# Thickness loss of a laterally constrained curing film

A layer of ultraviolet imprint resist that shrinks while bonded to a rigid wafer cannot contract in the plane of the wafer. Treated as a linear elastic solid with a small volumetric cure shrinkage $s$ and Poisson's ratio $\nu$, it loses the fraction

$$f=\frac{s}{3}\,\frac{1+\nu}{1-\nu}\tag{1}$$

of its thickness, and $f$ tends to $s$ as $\nu$ tends to $1/2$. We derive this result twice, first from the balance of forces at each point and then from the minimum of the energy stored in the whole film.

## Model and conventions

In its reference state the film is a stress-free solid that fills the layer $0\le z\le h$ and has no edges in the $x$ and $y$ directions. Displacement, strain and shrinkage are all counted from this state. The displacement is $\mathbf u$, the stress $\sigma_{ij}$ is positive in tension, and $\delta_{ij}$ is the Kronecker symbol. Repeated indices $i,j,k$ are summed over $x,y,z$. The premises are the following.

1. **Small strain.** The displacement gradients and $s$ are small compared with 1, and strain and stress are computed to first order in them. The strain is $\varepsilon_{ij}=\tfrac{1}{2}(\partial u_i/\partial x_j+\partial u_j/\partial x_i)$.
2. **Isotropic shrinkage.** A piece of resist cured without any attachment would lose the fraction $s$ of its volume, keep its shape and remain free of stress. Shrinkage means $s>0$.
3. **Linear isotropic elasticity.** The stress is a linear, isotropic function of the difference between the actual strain and the strain of that free piece. One set of elastic constants applies to the whole of the shrinkage, with Young's modulus $E>0$ and $-1<\nu<1/2$.
4. **Rigid wafer and perfect bond.** The displacement vanishes at $z=0$.
5. **Free vertical motion.** The upper surface $z=h$ carries no traction.
6. **Rest.** The film is in static equilibrium at constant temperature, without body forces or surface tension.

Unless stated otherwise, $s$, $E$ and $\nu$ are uniform throughout the film.

Each length of the free piece changes by the factor $(1-s)^{1/3}$, which is $1-s/3$ to first order. Its strain is therefore $-(s/3)\delta_{ij}$, and the elastic strain of premise 3 is

$$e_{ij}=\varepsilon_{ij}+\frac{s}{3}\,\delta_{ij}.\tag{2}$$

With an overbar for the average over $x$ and $y$, the fractional thickness loss is defined as

$$f=-\frac{\bar u_z(h)}{h},\tag{3}$$

so that $f$ is positive when the film becomes thinner.

## First derivation: force balance

### Field equations

Written for the strain in terms of the stress, Hooke's law for the elastic strain (2) reads

$$\varepsilon_{ij}=\frac{1+\nu}{E}\,\sigma_{ij}-\frac{\nu}{E}\,\sigma_{kk}\,\delta_{ij}-\frac{s}{3}\,\delta_{ij}.\tag{4}$$

Static equilibrium without body forces requires $\partial\sigma_{ij}/\partial x_j=0$. The geometry, the material and the boundary conditions are unchanged by a translation along $x$ or $y$. We seek a solution with the same symmetry, in which displacement and stress depend on $z$ alone.

All derivatives with respect to $x$ and $y$ then vanish, and the definition of the strain gives

$$\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{xy}=0,\tag{5}$$

together with $\varepsilon_{xz}=\tfrac{1}{2}\,du_x/dz$, $\varepsilon_{yz}=\tfrac{1}{2}\,du_y/dz$ and $\varepsilon_{zz}=du_z/dz$. Equation (5) is the lateral constraint, and it holds at every height in the film.

### Stresses on horizontal planes

The three equilibrium equations reduce to

$$\frac{d\sigma_{xz}}{dz}=\frac{d\sigma_{yz}}{dz}=\frac{d\sigma_{zz}}{dz}=0.$$

Each of these stresses is thus constant through the thickness. By premise 5 each vanishes at $z=h$, so that throughout the film

$$\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0.\tag{6}$$

The off-diagonal components of (4) now give $\varepsilon_{xz}=\varepsilon_{yz}=0$. Hence $u_x$ and $u_y$ do not depend on $z$, and the bond at $z=0$ makes them zero: each point of the film moves vertically. The remaining off-diagonal component, with $\varepsilon_{xy}=0$, gives $\sigma_{xy}=0$.

### Stress in the plane

With (5) and (6), the $xx$ and $yy$ components of (4) become

$$0=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}-\frac{s}{3},\qquad 0=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}-\frac{s}{3}.$$

Their difference is $(1+\nu)(\sigma_{xx}-\sigma_{yy})/E=0$, so the two stresses have a common value $\sigma_\parallel$. Either equation then yields

$$\sigma_\parallel=\frac{E\,s}{3(1-\nu)}.\tag{7}$$

The film is in equal biaxial tension. This is the stress that stretches the freely shrunk material by $s/3$ in both lateral directions, back to the dimensions that the wafer imposes.

### Vertical strain

The $zz$ component of (4), with $\sigma_{zz}=0$ and $\sigma_{kk}=2\sigma_\parallel$, is

$$\varepsilon_{zz}=-\frac{s}{3}-\frac{2\nu}{E}\,\sigma_\parallel=-\frac{s}{3}\left(1+\frac{2\nu}{1-\nu}\right)=-\frac{s}{3}\,\frac{1+\nu}{1-\nu}.\tag{8}$$

Integration from the wafer, where $u_z=0$, gives $u_z=\varepsilon_{zz}z$. The definition (3) then gives $f=-\varepsilon_{zz}$, which is (1).

Equation (8) separates the loss into two parts. The term $s/3$ is the linear shrinkage that a free piece would also undergo. The term $2\nu\sigma_\parallel/E$ is the Poisson contraction caused by the two lateral tensions. As $\nu$ tends to $1/2$, each tension contributes a further $s/3$, and the three contributions add up to $s$.

## Second derivation: minimum of the stored energy

This derivation uses none of equations (4) to (8). It describes the material by its resistance to changes of volume and of shape, and it compares the energies of displacement fields that may vary in all three directions.

### Energy density

Split the strain into its trace $\theta=\varepsilon_{kk}$, the relative change of volume, and its traceless part $d_{ij}=\varepsilon_{ij}-\tfrac{1}{3}\theta\,\delta_{ij}$, the change of shape. By (2), the elastic strain has the trace $\theta+s$ and the same traceless part $d_{ij}$. An isotropic quadratic function of a symmetric tensor is a linear combination of the square of its trace and the square of its traceless part. The stored energy per unit reference volume therefore has the form

$$w=\frac{K}{2}\,(\theta+s)^2+G\,d_{ij}d_{ij},\tag{9}$$

which defines the bulk modulus $K$ and the shear modulus $G$. Both are taken to be positive and finite.

Call a displacement field admissible if it is continuous and piecewise smooth, vanishes at $z=0$, and is periodic in $x$ and $y$ with some period $L$. The period is arbitrary, and no condition is placed on the field at $z=h$. The wafer does not move and the upper surface is unloaded, so no external force does work. By the principle of minimum potential energy, which holds for a linear elastic body with positive moduli, the equilibrium field is then the admissible field of least stored energy. We therefore minimise $\langle w\rangle$, where angle brackets denote the average over a cell of volume $L^2h$.

### Mean strains

The derivative of a periodic function averages to zero over a period. All lateral derivatives of $\mathbf u$ thus have zero mean, and

$$\langle\varepsilon_{xx}\rangle=\langle\varepsilon_{yy}\rangle=\langle\varepsilon_{xy}\rangle=0.$$

A derivative with respect to $z$ integrates to the displacement of the upper surface, because $\mathbf u$ vanishes at the lower one. Hence

$$\langle\varepsilon_{zz}\rangle=-f,\qquad\langle\varepsilon_{xz}\rangle=\frac{\gamma_x}{2},\qquad\langle\varepsilon_{yz}\rangle=\frac{\gamma_y}{2},$$

where $\gamma_x=\bar u_x(h)/h$ and $\gamma_y=\bar u_y(h)/h$ measure the mean sideways slide of the upper surface. At this stage $f$, $\gamma_x$ and $\gamma_y$ are free parameters of the trial field. The mean change of volume is $\langle\theta\rangle=-f$. Since $d_{ij}d_{ij}=\varepsilon_{ij}\varepsilon_{ij}-\theta^2/3$ for any strain, the mean change of shape satisfies

$$\langle d_{ij}\rangle\langle d_{ij}\rangle=f^2+\frac{\gamma_x^2+\gamma_y^2}{2}-\frac{f^2}{3}=\frac{2}{3}f^2+\frac{\gamma_x^2+\gamma_y^2}{2}.$$

### A lower bound and the field that attains it

Write each quantity as its mean plus a fluctuation of zero mean, $\theta=\langle\theta\rangle+\tilde\theta$ and $d_{ij}=\langle d_{ij}\rangle+\tilde d_{ij}$. Because $K$ and $G$ are uniform, every product of a mean and a fluctuation in (9) averages to zero. What remains is

$$\langle w\rangle=\frac{K}{2}(s-f)^2+\frac{2G}{3}f^2+\frac{G}{2}\left(\gamma_x^2+\gamma_y^2\right)+\left\langle\frac{K}{2}\tilde\theta^2+G\,\tilde d_{ij}\tilde d_{ij}\right\rangle.\tag{10}$$

The last two terms cannot be negative. The first two compete: the volume term is least at $f=s$, where the film has given up all the volume that the cure removes, while the shape term is least at $f=0$. Introduce the longitudinal modulus

$$M=K+\frac{4}{3}G$$

and complete the square:

$$\frac{K}{2}(s-f)^2+\frac{2G}{3}f^2=\frac{M}{2}f^2-Ksf+\frac{K}{2}s^2=\frac{M}{2}\left(f-\frac{Ks}{M}\right)^2+\frac{2KG}{3M}s^2.$$

Every admissible field therefore obeys

$$\langle w\rangle\ge w_{\min}=\frac{2KG}{3M}\,s^2.\tag{11}$$

Equality requires that the fluctuations vanish, that $\gamma_x=\gamma_y=0$, and that

$$f=\frac{K}{M}\,s=\frac{s}{1+\frac{4}{3}\,G/K}.\tag{12}$$

The field $\mathbf u=(0,0,-fz)$ with this value of $f$ is admissible and meets all three conditions, so it attains the bound. Any other minimiser has the same strain and differs from it by a rigid motion. A rigid motion that vanishes on the plane $z=0$ is zero, so the minimiser is unique, whatever the period $L$.

### Conversion to Poisson's ratio

The stress is the derivative of (9) with respect to the strain:

$$\sigma_{ij}=K(\theta+s)\,\delta_{ij}+2G\,d_{ij}.\tag{13}$$

The constants $E$ and $\nu$ are defined by a bar under a uniaxial stress $\sigma$, whose elastic strain is $\sigma/E$ along the axis and $-\nu\sigma/E$ across it. For such a bar the trace of (13) gives the elastic volume change $\tfrac{1}{3}\,\sigma/K$, of which one third falls to each direction. The traceless part of (13) adds $\sigma/(3G)$ along the axis and $-\sigma/(6G)$ across it. Thus

$$\frac{1}{E}=\frac{1}{9K}+\frac{1}{3G},\qquad-\frac{\nu}{E}=\frac{1}{9K}-\frac{1}{6G}.$$

Solving for the moduli gives

$$K=\frac{E}{3(1-2\nu)},\qquad G=\frac{E}{2(1+\nu)},\qquad M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)}.\tag{14}$$

Positive, finite $K$ and $G$ correspond to the range of $E$ and $\nu$ in premise 3. The ratio $K/M$ equals $(1+\nu)/[3(1-\nu)]$, and (12) becomes (1).

The two routes also agree on the stress. For $\mathbf u=(0,0,-fz)$, equation (13) gives

$$\sigma_{zz}=Ks-Mf,\qquad\sigma_{xx}=\sigma_{yy}=K(s-f)+\frac{2G}{3}f.\tag{15}$$

At the minimum (12), $\sigma_{zz}$ vanishes, so the traction-free surface emerges here as a result. The lateral stress becomes $2Gf$, which by (14) and (1) equals (7).

## The rubbery limit

The ratio $f/s$ has the derivative $2/[3(1-\nu)^2]$ with respect to $\nu$, so it rises steadily with $\nu$. It equals $1/3$ at $\nu=0$, and its shortfall from 1 is

$$1-\frac{f}{s}=\frac{4G}{3M}=\frac{2(1-2\nu)}{3(1-\nu)}.\tag{16}$$

The shortfall is positive for $\nu<1/2$ and tends to zero as $\nu$ tends to $1/2$. Since the area of the film is fixed, $f$ is also its actual fractional loss of volume. The difference $s-f$ is the elastic expansion produced by the mean tension $2\sigma_\parallel/3$ acting against the bulk modulus.

We call the resist rubbery when $G$ is small compared with $K$. By (14), $G/K=3(1-2\nu)/[2(1+\nu)]$, so this is the same as saying that $\nu$ is near $1/2$. If $K$ grows without bound at fixed $G$, then $f$ tends to $s$ while $\sigma_\parallel=2Gf$ tends to the finite value $2Gs$. The shear modulus thus sets the stress of a rubbery film, and the shrinkage sets its thickness loss. The limit agrees with a direct count of volume: if the elastic deformation conserves volume and the area is fixed, a volume reduced by the factor $1-s$ means a thickness reduced by the same factor.

As a model of a partly cured rubbery resist, assume $h$ = 50 nm, $E$ = 60 MPa, $\nu$ = 0.49 and a shrinkage of 3.0 %. All the following numbers belong to this model. Its moduli are $K$ = 1 GPa and $G$ = 20.1 MPa. Equation (1) gives a thickness loss of 2.92 %, or 1.46 nm, and (7) gives a lateral tension of 1.18 MPa. The loss lies between that of a free piece, $\tfrac{1}{3}sh$ = 0.500 nm, and the limit $sh$ = 1.50 nm, and it falls short of that limit by 2.6 %.

The table keeps $h$ and $s$ fixed and adds four other assumed values of Poisson's ratio.

| $\nu$ | $G/K$ | $f/s$ | Thickness loss (nm) |
|---|---|---|---|
| 0.3 | 0.462 | 0.619 | 0.929 |
| 0.4 | 0.214 | 0.778 | 1.167 |
| 0.45 | 0.103 | 0.879 | 1.318 |
| 0.49 | 0.0201 | 0.974 | 1.461 |
| 0.499 | 0.00200 | 0.997 | 1.496 |

Read in reverse, (1) gives the volumetric shrinkage from a thickness loss as $s=3f(1-\nu)/(1+\nu)$. Applying the free-piece relation $s=3f$ to the bonded film would overstate $s$ by the factor $(1+\nu)/(1-\nu)$, which is 2.92 for the model resist.

## What each route assumes

### Premises common to both

Both routes rest on premises 1 to 6 and on the absence of edges. Equations (4) and (9) express the same material law, so the agreement of the routes checks the reasoning from these premises. In both, $s$ is the shrinkage accumulated since the stress-free solid state, and $h$ is the thickness in that state.

Both need the constraint in two lateral directions. If it is kept along $y$ and released along $x$, the conditions become $\varepsilon_{yy}=0$ and $\sigma_{xx}=\sigma_{zz}=0$. Equation (4) then gives $\sigma_{yy}=Es/3$ and a vertical contraction $(1+\nu)s/3$, which tends to $s/2$ in the rubbery limit.

Only the film constrained in both lateral directions turns its whole volume shrinkage into thickness loss as $\nu$ tends to $1/2$. The figure shows $f/s$, which is independent of $s$, $E$ and $h$, against $\nu$ for the two constraints: both curves start from the free-piece value $1/3$ at $\nu=0$, but that of (1) steepens toward 1, while release along $x$ leaves a straight line that ends at $1/2$. At the $\nu$ = 0.49 of the model resist, the two ratios are 0.974 and 0.497.

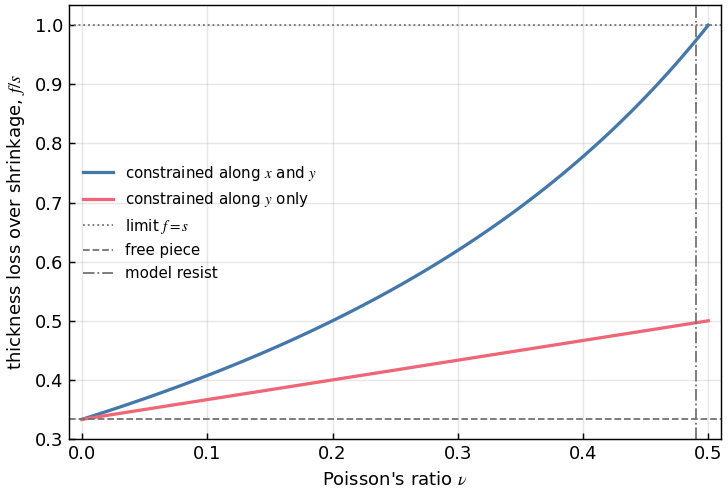

Both need free vertical motion. The solution moves the upper surface as a rigid plane and requires no traction there, so it also holds under a flat, rigid template that adheres to the film and follows it without load. If the template instead applies a pressure $p$, absent in the reference state, setting $\sigma_{zz}=-p$ in (15) gives

$$f=\frac{Ks+p}{M}.\tag{17}$$

The pressure raises the loss by the fraction $p/(Ks)$ of its unloaded value. If an adhering template is held at a fixed height, then $f=0$, and (15) gives the hydrostatic tension $Ks$. This is $(1-\nu)/(1-2\nu)$ times the lateral tension of the free-topped film. For the model resist it amounts to 30 MPa, or 25.5 times $\sigma_\parallel$.

### Particular to the force balance

The first route assumes from the start that displacement and stress depend on $z$ alone, and it imposes the traction-free surface as a boundary condition. It constructs a solution of that form without deciding whether others exist. It makes no use of an energy or of the signs of the moduli. Its steps require $E$, $1+\nu$ and $1-\nu$ to be nonzero, and (4) is finite at $\nu=1/2$, so the route also applies directly to an incompressible film.

The route does not need uniformity in depth. If $s$, $E$ and $\nu$ depend on $z$, as in a film whose cure varies from top to bottom, equations (5) and (6) are unchanged. Equations (7) and (8) then hold at each height, and integration of (8) gives

$$f=\frac{1}{h}\int_0^h\frac{s(z)}{3}\,\frac{1+\nu(z)}{1-\nu(z)}\,dz.\tag{18}$$

The profile of Young's modulus affects the lateral stress and drops out of the thickness loss.

### Particular to the energy minimum

The second route assumes a stored energy with positive, finite $K$ and $G$, and it reaches $\nu=1/2$ as a limit. It needs uniform moduli, since these remove the cross terms in (10). In place of lateral uniformity it assumes lateral periodicity with an arbitrary period. In return it proves that the uniform state is the unique minimum among such fields, so that within linear elasticity any periodic rippling of the film raises the energy.

The route does not need uniform shrinkage. Let $s=\langle s\rangle+\tilde s$ vary with depth and periodically in the plane, as under a patterned exposure, while the moduli stay uniform. Equation (10) then holds with $\langle s\rangle$ in the first term and with $\tilde\theta+\tilde s$ in place of $\tilde\theta$ in the last. Adding to $u_z$ a term proportional to $z$ changes $f$ and leaves $\gamma_x$, $\gamma_y$ and all fluctuations unchanged. At the minimum, $f$ must therefore still minimise the first two terms, and

$$f=\frac{\langle s\rangle}{3}\,\frac{1+\nu}{1-\nu}.\tag{19}$$

The loss of mean thickness is thus fixed by the mean shrinkage, however that shrinkage is distributed in the cell. For uniform moduli and a shrinkage that depends on depth alone, both routes apply, and (18) and (19) coincide.